RESULT, WITH COMMENTS IN THE MARGIN

In a uniform line with blocked ends, electromigration is halted by back-stress if

  j L < Ω Δσ* / (e Z ρ).

Here j is the current density, L the length, Ω the atomic volume, Δσ* the allowed end-to-end stress difference, Z the magnitude of the effective charge number, ρ the resistivity and e the elementary charge. Stress σ is hydrostatic and counted positive in tension.

[1] Beside "line": the object meant here.
A heavy-metal write line serves eight tunnel junctions in a row. Each junction stands on its own free-layer island, which touches the line and is as wide as the line. The geometry is given:
  pitch p = 100 nm, so L = 8p = 800 nm
  island length a = 70 nm, centred in each pitch
  width w = 70 nm
  line thickness t_H = 4 nm
  free-layer thickness t_F = 2 nm
The material parameters are assumed values of a model:
  line resistivity ρ_H = 400 Ω nm
  free-layer resistivity ρ_F = 500 Ω nm
  Ω = 0.015 nm³
  Z = 2
  Δσ* = 1 GPa
The write current is I = 46 µA, and none of it crosses the tunnel barriers.

[2] Beside "blocked ends": what is blocked.
Electrons pass the two ends of the line; its atoms do not. The line also exchanges no atoms with the islands or its surroundings. The temperature is uniform, and Z and Ω have the same values under the islands and between them.

[3] WRONG ATTEMPT. The answer in this comment is false.
"The line carries I through the cross-section w t_H, so

  j = I/(w t_H) = 1.64 × 10¹¹ A/m².

This holds along all of L. Inserted in the criterion, it gives the largest safe current

  I_wrong = w t_H Ω Δσ* / (e Z ρ_H L) = 41.0 µA.

The write current of 46 µA is larger. The line is therefore not immortal. At this current and pitch, a line may serve at most 7 junctions."

[4] Beside the attempt: the symptom.
The product ρ_H j L is a voltage. With the attempt's j it is 52.6 mV, which should be the voltage between the ends of the line.

That voltage also follows from resistances. One bare stretch of length p − a has

  R_bare = ρ_H (p − a)/(w t_H) = 42.9 Ω.

One covered stretch consists of two layers in parallel:

  R_cov = a / [w (t_H/ρ_H + t_F/ρ_F)] = 71.4 Ω.

Eight of each in series give 914 Ω. At 46 µA the voltage is 42.1 mV. One line at one current has been given two different voltages.

A limiting case shows the same defect. Let ρ_F tend to zero. The field under every island then vanishes, and with it the force that the current exerts on the atoms there. The attempt's limit does not change, because it does not contain ρ_F.

[5] Beside the attempt: the faulty line.
The fault is "j = I/(w t_H) … along all of L". This relation is true on the bare stretches. Under an island, part of I flows through the free layer, and that part does not push the atoms of the line. The attempt multiplies the total current by the resistivity of one layer.

[6] Beside "j" and "ρ": which pairs belong together.
Treat the covered stretch as two parallel sheets with a common field E along the line. Neglect the contact resistance between them and the length over which the current redistributes at an island edge. Then

  E = ρ_H j_H = ρ_F j_F,
  I = w (t_H j_H + t_F j_F).

Define the shunt ratio

  s = ρ_H t_F / (ρ_F t_H) = 0.400.

Substituting j_F = ρ_H j_H/ρ_F into the sum gives

  j_H = I / [w t_H (1 + s)].

The line keeps the fraction 1/(1 + s) = 0.714 of the current under an island.

Dividing I by the full cross-section w (t_H + t_F) gives the mean density of the stack. It belongs with the stack resistivity

  ρ_stack = (t_H + t_F) / (t_H/ρ_H + t_F/ρ_F),

and their product is again E. Combined with ρ_H, the mean density gives E under an island only if ρ_H = ρ_F.

[7] Beside "halted by back-stress": the mended derivation, first half.
Let the current flow towards +x, and let the effective charge of an atom be −Z e. The current exerts the force −Z e E on the atom. Tension lowers the chemical potential of the atoms by Ωσ, so a stress gradient adds the force +Ω dσ/dx.

In a steady state the atomic flux has the same value at every x. It is zero at the blocked ends, hence zero everywhere. The two forces cancel at every point:

  dσ/dx = Z e E(x)/Ω = Z e ρ_H j_H(x)/Ω.

Integration from one end to the other gives

  σ(L) − σ(0) = (Z e/Ω) ∫₀ᴸ E dx = Z e V/Ω,

where V is the voltage along the line. The criterion thus takes the form

  V < V* = Ω Δσ* / (Z e) = 46.8 mV.

This step did not use a uniform j. For a uniform line V = ρ j L, and the criterion at the head of these comments returns. If the effective charge is positive, tension and compression exchange ends, while V* stays the same.

[8] Beside "L": the mended derivation, second half.
Each bare stretch has the field ρ_H I/(w t_H), and each covered stretch has this field divided by 1 + s. Adding eight stretches of each kind gives

  V = [ρ_H I/(w t_H)] · [8(p − a) + 8a/(1 + s)]
    = [ρ_H I L/(w t_H)] · K,

  K = 1 − (a/p) · s/(1 + s) = 0.800.

Setting V = V* gives the largest safe current:

  I* = w t_H Ω Δσ* / (e Z ρ_H L K) = 51.2 µA.

The write current of 46 µA lies below I*. Its voltage is 42.1 mV, in agreement with the resistances of comment [4]. In this model the line is immortal.

The two limits of K check the formula. Without islands a = 0, so K = 1 and the uniform-line result returns. For ρ_F → 0 the factor K tends to 1 − a/p, so the bare stretches alone contribute to the stress difference.

The mended limit I* rises as the free layer becomes more conductive, whereas the attempt's I_wrong stays constant; both are plotted against ρ_F for the eight-junction line, with t_F = 2 nm, t_H = 4 nm, ρ_H = 400 Ω nm and the other parameters also kept at their values above. At the assumed ρ_F = 500 Ω nm the write current of 46 µA lies between the two limits. Towards large ρ_F the limits merge, and I* falls below the write current.

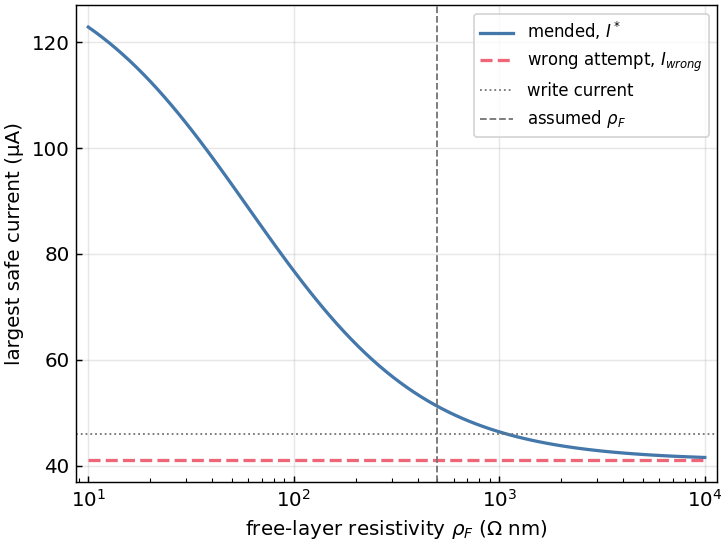

[9] Beside "stress difference": how much of it is tension.
Let the line start free of stress, and let stress respond linearly to the local loss of atoms, with one coefficient along the line. Since no atoms leave, ∫₀ᴸ σ dx = 0. Integration by parts turns this into

  σ(L) = (1/L) ∫₀ᴸ x (dσ/dx) dx.

The islands are placed symmetrically about the middle, so dσ/dx has equal values at x and L − x. The average weight x/L of such a pair is 1/2. Therefore

  σ(L) = [σ(L) − σ(0)]/2.

An allowed difference of 1 GPa corresponds to a tension of 0.500 GPa at one end and an equal compression at the other. If a limit is stated as a tension at the end, it must be doubled before it is used as Δσ*.

[10] Beside "halted": the time before the steady state.
A steady difference below Δσ* protects the line if the difference does not overshoot on the way. Write g(x) = Z e E(x)/Ω for the driving gradient at constant current. With a constant stress diffusivity κ, conservation of atoms gives

  ∂σ/∂t = κ ∂/∂x (∂σ/∂x − g).

The quantity q = ∂σ/∂x − g is proportional to the atomic flux. Differentiating the equation with respect to x gives

  ∂q/∂t = κ ∂²q/∂x²,

with q = 0 at the ends and q = −g ≤ 0 at the start. By the maximum principle q stays at or below zero. The integral of q over the line is the present stress difference minus its steady value, so the difference does not exceed the steady value.

The rate of change of the difference is κ times ∂q/∂x at x = L minus ∂q/∂x at x = 0. Since q is zero at the ends and not positive inside, the first slope is ≥ 0 and the second is ≤ 0. The difference therefore rises without turning back.

[11] Beside "j": write pulses of both signs.
Let S(t) be the stress difference after a constant current I₀ is switched on at t = 0. Comment [10] gives S′ ≥ 0. Let the actual current be I₀ m(t), with |m| ≤ 1. The equation for σ is linear, so the difference becomes

  ∫₀ᵗ S′(t − t′) m(t′) dt′.

Its magnitude is at most S(t), hence at most the steady value for I₀. Under the same premises, uniform and constant temperature included, a line that is immortal at the constant current I₀ is immortal for every sequence of pulses whose magnitude does not exceed I₀.

[12] Beside the two answers: the size of the error.
The ratio of the limits is

  I*/I_wrong = 1/K = 1.25.

For the eight-junction line the results compare as follows:

  Largest safe current: wrong 41.0 µA; mended 51.2 µA.
  Stress difference at 46 µA: wrong 1.12 GPa; mended 0.898 GPa.
  Junctions allowed at 46 µA: wrong 7; mended 8.

The slip puts the safe current 20 % too low and the stress difference 25 % too high. The last row follows from dividing V* by the voltage of one pitch and rounding down. With the total current density the eighth junction appears to be forbidden; with the current that flows in the line itself, it is allowed.